# Compliance current, on-resistance and reset current

## Model and result

A conducting filament crosses the oxide of a unipolar cell. Its ends are held at $T_0$.

**Conventions**
- $V$: voltage across the filament; $I$: current; $R=V/I$; $G=1/R$.
- $\rho$, $k_{th}$: resistivity and thermal conductivity of the filament, both constant.
- $T$: temperature of the hottest point; $y=E/k_BT$, $y_0=E/k_BT_0$.
- Set pulse: current held at $I_c$ for a time $t$. The filament grows with barrier $E$ and attempt rate $\nu_0$.
- Reset pulse: voltage held at $V_{reset}$ for a time $t_r$, without compliance. The filament dissolves with barrier $E_r$ and attempt rate $\nu_r$. Reset means that $R$ has doubled.
- $I_{reset}$: current at the start of the reset pulse. It is the peak, since $R$ then rises at fixed $V$.

**Result**

$$R=\frac{V_c}{I_c},\qquad V_c=\sqrt{8\rho k_{th}(T_c-T_0)},\qquad I_{reset}=I_c\,\frac{V_{reset}}{V_c}$$

$$k_BT_c=\frac{E}{\ln(\nu t)},\qquad \nu=4\nu_0\,y_c\left(1-\frac{y_c}{y_0}\right),\qquad y_c=\frac{E}{k_BT_c}$$

$$V_{reset}=\sqrt{8\rho k_{th}(T_r-T_0)},\qquad k_BT_r=\frac{E_r}{\ln(2\nu_rt_r/\ln 2)}$$

The effective rate $\nu$ contains $y_c$, so $y_c=\ln(\nu t)$ is solved for its root between 1 and $y_0$.

## Route 1: heat equation and growth equation

**Temperature.** Take a cylinder of radius $r$ and length $L$, with current density $j$ and axial heat flow. In the steady state

$$k_{th}\frac{d^2T}{dx^2}=-\rho j^2 .$$

By symmetry the slope vanishes at $x=L/2$, so $k_{th}\,dT/dx=\rho j^2(L/2-x)$. Integrate from the end to the middle and use $V=\rho jL$:

$$T-T_0=\frac{\rho j^2L^2}{8k_{th}}=\frac{V^2}{8\rho k_{th}} .$$

The radius has dropped out.

**Growth.** Let the radius grow in proportion to itself, at a rate set by the hottest point:

$$\frac{d\ln r}{dt}=\nu_0e^{-y}.$$

At fixed current $V=I_c\rho L/(\pi r^2)$, so $T-T_0\propto r^{-4}$. Hence

$$\frac{dy}{d\ln r}=4y\,\frac{T-T_0}{T}=4y\left(1-\frac{y}{y_0}\right),\qquad
\frac{dy}{dt}=4\nu_0\,y\left(1-\frac{y}{y_0}\right)e^{-y}.$$

Growth cools the filament, and cooling slows growth. Separate the variables, with $y=y_i$ at $t=0$:

$$4\nu_0t=\int_{y_i}^{y_c}\frac{e^{y}\,dy}{y(1-y/y_0)}=F(y_c)-F(y_i),$$

$$F(y)=\mathrm{Ei}(y)-e^{y_0}\,\mathrm{Ei}(y-y_0).$$

This follows from $\dfrac{1}{y(1-y/y_0)}=\dfrac1y+\dfrac1{y_0-y}$.

For $y_c\gg1$ and $y_0-y_c\gg1$, use $\mathrm{Ei}(z)\simeq e^z/z$ in both terms. Drop $F(y_i)\ll F(y_c)$:

$$4\nu_0t=\frac{e^{y_c}}{y_c(1-y_c/y_0)}\quad\Rightarrow\quad y_c=\ln(\nu t).$$

This gives $T_c$, then $V_c$ from the temperature relation, and $R=V_c/I_c$ from Ohm's law.

**What the stall means.** From $V\propto r^{-2}$, $d\ln V/dt=-2\nu_0e^{-y}$. Multiply by $t$ from the last equation:

$$\frac{d\ln V}{d\ln t}=-\frac{1}{2y_c(1-y_c/y_0)} .$$

The voltage creeps down with a small exponent; it does not stop.

**Reset.** At fixed $V$ the temperature relation keeps $T$ fixed while $r$ shrinks. With $d\ln r/dt=-\nu_re^{-E_r/k_BT_r}$, doubling $R$ requires $\ln r$ to fall by $\tfrac12\ln2$:

$$t_r=\frac{\ln2}{2\nu_r}\,e^{E_r/k_BT_r}.$$

Solving for $T_r$ gives $V_{reset}$. The pulse starts at $R=V_c/I_c$, so $I_{reset}=V_{reset}/R=I_cV_{reset}/V_c$.

## Route 2: energy flux and a sum of waiting times

**Temperature.** Let the cross-section $A(x)$ vary along the filament. Measure the potential $\varphi$ from the hottest point. The total energy flow

$$-k_{th}A\frac{dT}{dx}+\varphi I$$

is the same at every $x$ in the steady state. At the hottest point both terms vanish, so the flow is zero everywhere. Insert $I=-(A/\rho)\,d\varphi/dx$:

$$\frac{d}{dx}\left(T+\frac{\varphi^2}{2\rho k_{th}}\right)=0 .$$

Both ends are at $T_0$, so $\varphi^2$ is equal there and $\varphi=\pm V/2$. Therefore $T-T_0=V^2/(8\rho k_{th})$ for any $A(x)$.

**Growth.** Let growth proceed by random events. Each multiplies $G$ by $e^{h}$ and has the rate $(2\nu_0/h)e^{-y}$. At fixed current $T-T_0\propto G^{-2}$, so

$$s\equiv\frac{dy}{d\ln G}=2y\left(1-\frac{y}{y_0}\right).$$

Count backwards from the final state $y_c$. The state $m$ events earlier has $y\simeq y_c-mhs$, with $s$ taken at $y_c$. Its mean waiting time is $(h/2\nu_0)e^{y_c-mhs}$. For a start with $e^{y_i}\ll e^{y_c}$ the sum may run to infinity:

$$t=\frac{h}{2\nu_0}\,e^{y_c}\sum_{m=1}^{\infty}e^{-mhs}=\frac{h\,e^{y_c}}{2\nu_0\,(e^{hs}-1)}\;\longrightarrow\;\frac{e^{y_c}}{2\nu_0s}\qquad(hs\to0).$$

With $2\nu_0s=\nu$ this is $y_c=\ln(\nu t)$. Hence $T_c$, $V_c$ and $R=V_c/I_c$.

**Spread.** For independent, exponentially distributed waiting times the variances add. The relative standard deviation of the total time is

$$\frac{\left(\sum e^{-2mhs}\right)^{1/2}}{\sum e^{-mhs}}=\sqrt{\tanh(hs/2)} .$$

It vanishes as $hs\to0$, which justifies using the mean as the pulse time.

**Reset.** Each event now divides $G$ by $e^h$, at the rate $(2\nu_r/h)e^{-E_r/k_BT_r}$. The voltage is fixed, so all waiting times have the same mean. Doubling $R$ takes $\ln2/h$ events:

$$t_r=\frac{\ln2}{h}\,\frac{h}{2\nu_r}\,e^{E_r/k_BT_r}=\frac{\ln2}{2\nu_r}\,e^{E_r/k_BT_r}.$$

This fixes $T_r$ and $V_{reset}$. Ohm's law at the start of the pulse gives $I_{reset}=V_{reset}G=I_cV_{reset}/V_c$.

## How close is the reset current to the compliance?

Write $E_r=E(1+\epsilon)$ and $E_r/k_BT_r=y_c(1+\delta)$. Then $T_r/T_c=(1+\epsilon)/(1+\delta)$ and

$$\frac{I_{reset}}{I_c}=\sqrt{\frac{T_r-T_0}{T_c-T_0}}=\sqrt{1+\frac{T_c}{T_c-T_0}\,\frac{\epsilon-\delta}{1+\delta}} .$$

Here $1+\delta=\ln(2\nu_rt_r/\ln2)/\ln(\nu t)$ and $k_BT_c=E/\ln(\nu t)$. Equal temperatures $T_r=T_c$ give $I_{reset}=I_c$.

## Model cell of the NiO unipolar kind

Conditions: $I_c=$ 10⁻³ A, $T_0=$ 300 K, $t=t_r=$ 10⁻⁶ s.

Assumed filament parameters: $\rho=$ 4 × 10⁻⁶ Ω m, $k_{th}=$ 10 W/(m K), $E=E_r=$ 1.2 eV, $\nu_0=\nu_r=$ 10¹³ s⁻¹. The assumed temperature at the start of the set pulse is 1200 K. The results belong to this model.

How far does the reset current move away from the compliance when the pulse length or the reset barrier changes? The ratio $I_{reset}/I_c$ is plotted against the common pulse length $t=t_r$ for three values of $E_r/E$, with $E$, $T_0$ and $\nu_0=\nu_r$ held at the values above. With equal barriers it hardly changes over the whole range, whereas a difference between the barriers shifts it, and the shift grows with the pulse length.

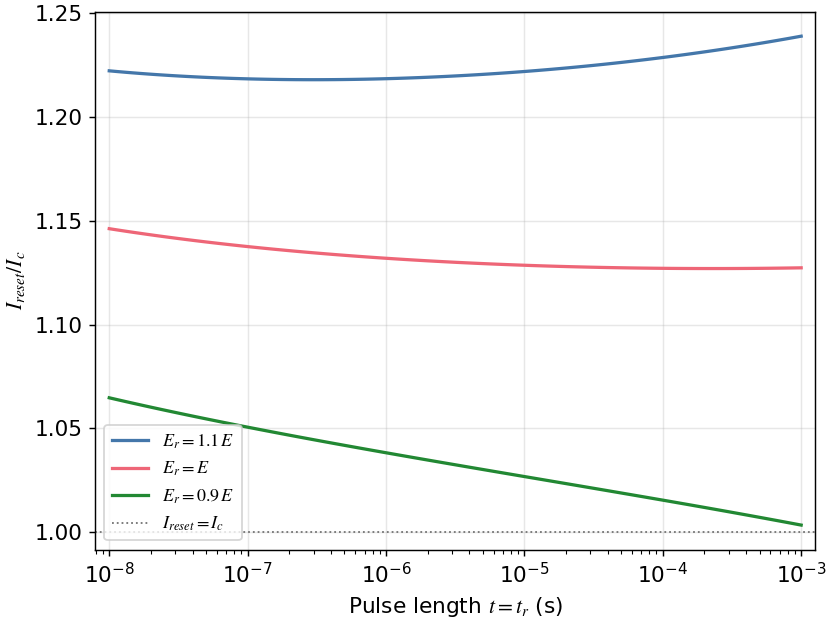

| Quantity | Set | Reset |
|---|---|---|
| $E/k_BT$ | 19.9 | 17.2 |
| Hottest temperature (K) | 699 | 811 |
| Filament voltage (V) | 0.357 | 0.404 |
| Current (A) | 10⁻³ | 0.00113 |

- On-resistance: $R=$ 357 Ω.
- Ratio: $I_{reset}/I_c=$ 1.13. Equal barriers and times leave a difference, because $\nu$ and $2\nu_r/\ln2$ differ.
- Stall: $V\propto t^{-p}$ locally, with $p=$ 0.0440.
- Check of route 1: the full $F(y_c)-F(y_i)=4\nu_0t$ gives $V_c=$ 0.357 V.
- Check of route 2: with an assumed $h=$ 0.001, the waiting times summed without linearising $y$ give 1.01 × 10⁻⁶ s. The relative spread is 0.107.

## What each route assumes

**Both routes**
- Heat leaves through the two ends, none through the side wall, and the temperature follows the power without delay.
- $\rho$ and $k_{th}$ do not depend on temperature.
- The compliance acts from $t=0$ without overshoot, and no series resistance is counted in $V$.
- The hottest temperature sets the rate. Growth in the set pulse and dissolution in the reset pulse are premises; the model does not derive the direction.
- $y_c\gg1$, $y_0-y_c\gg1$, and a start hot enough that $e^{y_i}\ll e^{y_c}$.

**Route 1 alone**
- The filament stays a uniform cylinder.
- The radius changes continuously, at a rate proportional to $r$.

**Route 2 alone**
- The cross-section may vary along the axis, with axial current and heat flow.
- Conductance changes in equal small fractions with $hs\ll1$.
- Waiting times are independent and exponentially distributed; this is needed for the spread.